# Contact resistivity from a transfer-length line with short contacts

## The readings

A model test structure has annealed Ni contacts on an n-type 4H-SiC layer. The layer is a strip of width $W$ = 100 µm. Each contact covers the full width and has length $L$ = 4 µm along the current. Neighbouring contacts are separated by a gap $d$. The resistance $R$ between them is measured with four terminals, so that probe and lead resistances drop out.

The following values were made for this exercise and rounded as data are.

| Gap $d$ (µm) | Resistance $R$ (Ω) |
|---|---|
| 5 | 51.3 |
| 10 | 68.5 |
| 15 | 86.3 |
| 20 | 103.6 |
| 30 | 138.8 |

The reading errors are independent and have mean zero. Each has standard deviation $\sigma$ = 0.15 Ω, rounding included.

Three quantities are sought: the sheet resistance $R_{sh}$ of the layer, the contact resistivity $\rho_c$ of the interface, and the transfer length

$$L_T=\sqrt{\rho_c/R_{sh}} .$$

The premises of the model are these:

- The metal of each contact is an equipotential.
- The interface is ohmic: current density through it equals the local voltage across it divided by $\rho_c$.
- The layer is a thin sheet with the same $R_{sh}$ in the gaps and under the metal.
- The current is uniform across the width.
- No current passes the far edge of a contact, because the strip beyond it has no connected terminal.

## Step 1: What does one contact add?

**Stop and predict.** Current enters the sheet under a contact at the edge facing the gap. Does the sheet current fall linearly to zero at the far edge, or does it fall fastest near the front?

Let $x$ run from the front edge, $x=0$, to the far edge, $x=L$. Take the metal as the zero of potential. Let $V(x)$ be the sheet potential and $I(x)$ the sheet current towards larger $x$. Ohm's law along the sheet and current conservation give

$$\frac{dV}{dx}=-\frac{R_{sh}}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V .$$

Differentiating the second equation and inserting the first gives $I''=I/L_T^2$. With $I(0)=I_0$ and $I(L)=0$, the solution is

$$I(x)=I_0\,\frac{\sinh[(L-x)/L_T]}{\sinh(L/L_T)} .$$

The magnitude of its slope is proportional to $\cosh[(L-x)/L_T]$, which is largest at $x=0$. The current therefore falls fastest near the front.

The potential follows from $V=-(\rho_c/W)\,dI/dx$. With $\rho_c/L_T=R_{sh}L_T$,

$$V(x)=\frac{I_0R_{sh}L_T}{W}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)} .$$

The contact resistance is the front-edge voltage divided by the total current:

$$R_c=\frac{V(0)}{I_0}=\frac{R_{sh}L_T}{W}\coth\frac{L}{L_T} .$$

An energy balance checks this result. Set $u=L/L_T$ and $t=(L-x)/L_T$. The power lost in the sheet and at the interface, divided by $I_0^2R_{sh}L_T/W$, is

$$\int_0^u\frac{\sinh^2t+\cosh^2t}{\sinh^2u}\,dt=\frac{\sinh 2u}{2\sinh^2u}=\coth u ,$$

which agrees with $I_0^2R_c$.

The second contact obeys the same linear equations with the current reversed, so it has the same resistance. The gap itself contributes $R_{sh}d/W$. Hence

$$R=\frac{R_{sh}}{W}\,d+\frac{2R_{sh}L_T}{W}\coth\frac{L}{L_T} .$$

## Step 2: What can the line reveal?

**Stop and predict.** A straight line has two parameters. Which unknown comes from the slope alone, and which needs the intercept as well?

Write the line as $R=md+b$. Comparison gives

$$R_{sh}=mW,\qquad b=2mL_T\coth\frac{L}{L_T} .$$

The slope gives the sheet resistance. The transfer length needs both line parameters and the known contact length.

For $n=5$ readings, let $\bar d$ and $\bar R$ be the means and let $S=\sum_i(d_i-\bar d)^2$. Unweighted least squares gives

$$m=\frac{1}{S}\sum_i(d_i-\bar d)R_i,\qquad b=\bar R-m\bar d .$$

The readings yield

- $m$ = 3.503 Ω/µm,
- $b$ = 33.66 Ω,
- $R_{sh}$ = 350.3 Ω per square.

Before using these values, test the straight line. The residuals, in the order of the table, are 0.13, -0.18, 0.10, -0.11 and 0.06 Ω. The sum of their squares divided by $\sigma^2$ is 3.44. Its expected value is $n-2=3$ if the line and the stated errors are right. For Gaussian errors its standard deviation is $\sqrt{2(n-2)}=\sqrt6$, and the value found lies within one such deviation of 3. The residuals give no reason to reject the line.

## Step 3: Invert the intercept

**Stop and predict.** The unknown $L_T$ stands both before the hyperbolic cotangent and inside it. Could two different transfer lengths produce the same line?

Use $u=L/L_T$ again and form a dimensionless number from the data:

$$q=\frac{b}{2mL}=\frac{\coth u}{u} .$$

The derivative of the right-hand side is

$$\frac{d}{du}\frac{\coth u}{u}=-\frac{\coth u}{u^2}\left(1+\frac{2u}{\sinh 2u}\right)<0 .$$

The function falls steadily from infinity, as $u\to0$, to zero, as $u\to\infty$. Every positive $q$ thus belongs to one value of $u$, and the line determines the transfer length uniquely.

Here $q$ = 1.201. The function equals 1.313 at $u=1$ and 0.5187 at $u=2$, so the root lies between 1 and 2. Solving numerically gives $u$ = 1.060. Then

$$L_T=\frac{L}{u},\qquad \rho_c=R_{sh}L_T^2=\frac{mWL^2}{u^2},$$

with the values

- $L_T$ = 3.77 µm,
- $\rho_c$ = 4.99 × 10⁻⁵ Ω cm².

Putting these parameters back into the formula for $b$ reproduces the fitted intercept.

## Step 4: Compare the two limiting formulas

**Stop and predict.** A reader wants to avoid the root and treats the contact as long, with $\coth u$ replaced by 1. Another treats it as short, with $\coth u$ replaced by $1/u$. Do their answers enclose the full result?

In the long-contact limit, $b=2mL_T$. The line then meets $R=0$ at $d=-2L_T$, and

$$\rho_{long}=\frac{R_c^2W^2}{R_{sh}}=\frac{b^2W}{4m} .$$

In the short-contact limit, the interface carries a uniform current density. Then $R_c=\rho_c/(WL)$, and

$$\rho_{short}=\frac{bWL}{2} .$$

Insert the full expression for $b$ into both formulas:

$$\frac{\rho_{long}}{\rho_c}=\coth^2u,\qquad \frac{\rho_{short}}{\rho_c}=u\coth u .$$

For positive $u$, $\tanh u$ is smaller than both 1 and $u$. Both ratios therefore exceed 1, and the two limiting formulas err on the same side. They do not enclose the result; each is an upper bound on it.

The ratio $u=L/L_T$ is varied in the plot of $\rho_{long}/\rho_c$ and $\rho_{short}/\rho_c$, which depend on no other parameter. Both curves stay above 1, the short-contact one approaching it towards small $u$ and the long-contact one towards large $u$. At the present $u$ = 1.060, neither limit is close: even the lower curve lies at 1.35.

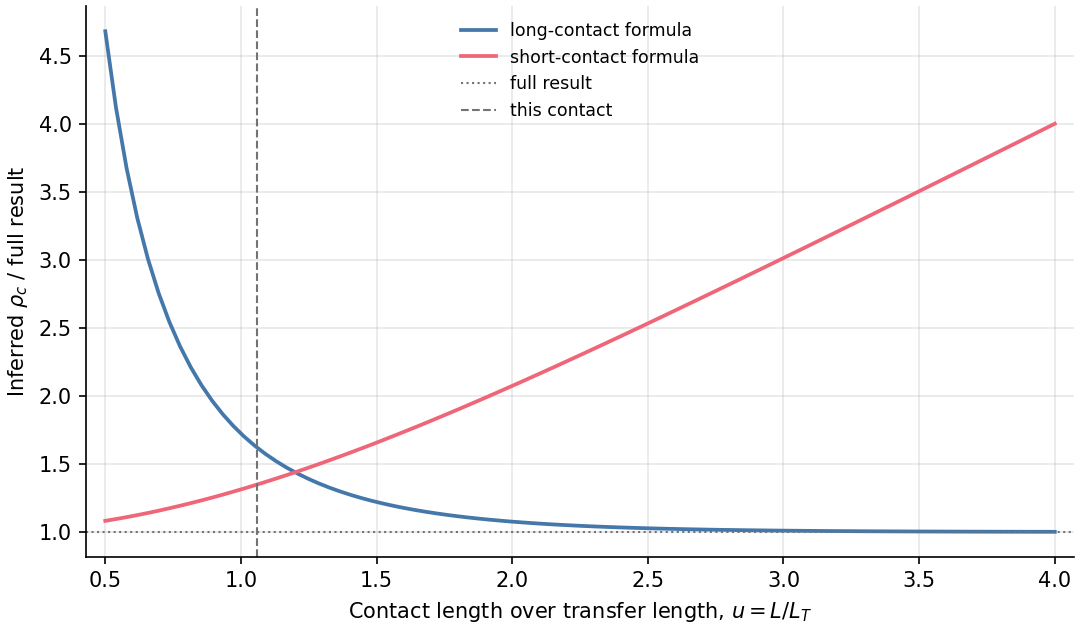

| Formula | $\rho_c$ (Ω cm²) | Ratio to full result |
|---|---|---|
| Long contact | 8.09 × 10⁻⁵ | 1.62 |
| Short contact | 6.73 × 10⁻⁵ | 1.35 |
| Full | 4.99 × 10⁻⁵ | 1 |

The line's actual zero is at $d=-2L_T\coth u$, which is −9.61 µm. Half its distance from the origin is 4.80 µm, and this exceeds $L_T$ by the factor $\coth u$.

## Step 5: How do small errors pass through the root?

**Stop and predict.** In the long-contact formula, $\rho_c$ varies as $b^2$. In the short-contact formula it varies as $b$. What should the local exponent be for a contact between these limits?

Take the logarithmic differential of $q=\coth u/u$:

$$\frac{dq}{q}=-\left(1+\frac{2u}{\sinh 2u}\right)\frac{du}{u} .$$

Define

$$p=\frac{2}{1+2u/\sinh 2u} .$$

Then $du/u=-(p/2)\,dq/q$. The definition of $q$ gives $dq/q=db/b-dm/m-dL/L$. Insert both into the differential of $\rho_c=mWL^2/u^2$:

$$\frac{d\rho_c}{\rho_c}=p\,\frac{db}{b}+(1-p)\frac{dm}{m}+\frac{dW}{W}+(2-p)\frac{dL}{L} .$$

Since $0<2u/\sinh2u<1$ for positive $u$, the exponent $p$ lies between 1 and 2. It tends to 1 for a short contact and to 2 for a long one. For the present structure $p$ = 1.32.

The transfer length has, at fixed $L$,

$$\frac{dL_T}{L_T}=\frac p2\left(\frac{db}{b}-\frac{dm}{m}\right) .$$

## Step 6: Carry the reading errors to the result

**Stop and predict.** The slope and intercept come from the same readings. Does their correlation enlarge or reduce the error of $\rho_c$?

An error $\delta R_i$ changes the slope by $\alpha_i\delta R_i$ and the intercept by $\beta_i\delta R_i$, where

$$\alpha_i=\frac{d_i-\bar d}{S},\qquad \beta_i=\frac1n-\bar d\,\alpha_i .$$

Because $\sum_i\alpha_i=0$ and $\sum_i\alpha_i^2=1/S$, independent errors of equal variance give

$$\operatorname{Var}(m)=\frac{\sigma^2}{S},\qquad \operatorname{Var}(b)=\sigma^2\left(\frac1n+\frac{\bar d^2}{S}\right),\qquad \operatorname{Cov}(b,m)=-\frac{\bar d\sigma^2}{S} .$$

With $W$ and $L$ held fixed, the relative variance of $\rho_c$ is, to first order in the errors,

$$\left(\frac{\sigma_\rho}{\rho_c}\right)^2=p^2\frac{\operatorname{Var}(b)}{b^2}+(1-p)^2\frac{\operatorname{Var}(m)}{m^2}+2p(1-p)\frac{\operatorname{Cov}(b,m)}{bm} .$$

The factor $1-p$ is negative, and so is the covariance. Their product is positive, so the correlation enlarges the error. Omitting it would give 0.56 %, while the full expression gives 0.62 %.

The relative variance of $L_T$ follows in the same way:

$$\left(\frac{\sigma_{L_T}}{L_T}\right)^2=\frac{p^2}{4}\left[\frac{\operatorname{Var}(b)}{b^2}+\frac{\operatorname{Var}(m)}{m^2}-\frac{2\operatorname{Cov}(b,m)}{bm}\right] .$$

The inferred parameters and their standard deviations from reading errors are as follows.

| Parameter | Value | Standard deviation |
|---|---|---|
| $R_{sh}$ (Ω per square) | 350.3 | 0.78 |
| $L_T$ (µm) | 3.77 | 0.016 |
| $\rho_c$ (Ω cm²) | 4.99 × 10⁻⁵ | 3.1 × 10⁻⁷ |

## Step 7: What if the metal edges have moved?

Reading errors differ from gap to gap. An equal displacement of all the metal edges shifts every gap together. Suppose that each contact edge across the current path has retreated by $\delta/2$, with an assumed $\delta$ = 0.1 µm. The true gaps are then $d+\delta$, and the true contact length is $L-\delta$.

**Stop and predict.** Will the residuals of the straight-line fit reveal this displacement?

They will not. The readings obey

$$R=m(d+\delta)+b_0=md+(b_0+m\delta),$$

which is still a straight line in the nominal gap. Its slope is unchanged, while its intercept contains the extra term $m\delta$. The corrected analysis must use $b_0=b-m\delta$ together with $L-\delta$. To first order, the correction to the contact resistivity is

$$\frac{\Delta\rho_c}{\rho_c}=-\left[p\,\frac{m\delta}{b}+(2-p)\frac{\delta}{L}\right] .$$

Both terms have the same sign: the smaller intercept lowers $\rho_c$, and so does the smaller contact length. The first-order correction is −3.08 %. Solving the root again with the corrected intercept and length gives −3.06 %. For this assumed displacement, the correction is larger in magnitude than the standard deviation from the reading errors.

## Step 8: Test your understanding on a longer contact

Keep the inferred $R_{sh}$ and $\rho_c$, the strip width, the gaps and $\sigma$. Change the contact length to 20 µm.

**Stop and predict.** Before calculating, decide what happens to the intercept, to the error from the readings, and to the correction for the same edge displacement.

The new ratio is $u$ = 5.30. Insert it into the formulas for $b$ and $p$, then repeat the two error calculations.

| Quantity | Original contact | Longer contact |
|---|---|---|
| Intercept $b$ (Ω) | 33.7 | 26.4 |
| Exponent $p$ | 1.319 | 1.999 |
| $\sigma_\rho/\rho_c$ (%) | 0.62 | 1.3 |
| First-order edge correction (%) | −3.08 | −2.65 |

The intercept falls because $\coth u$ decreases with $u$. The same absolute reading errors now act on a smaller intercept and through a larger exponent, so the relative error of $\rho_c$ rises. The edge correction becomes smaller in magnitude: the factor $2-p$ nearly removes the dependence on contact length, which outweighs the larger contribution from the gap. In this model structure, lengthening the contact from 4 µm to 20 µm lowers the sensitivity to the metal edges and raises the sensitivity to the readings.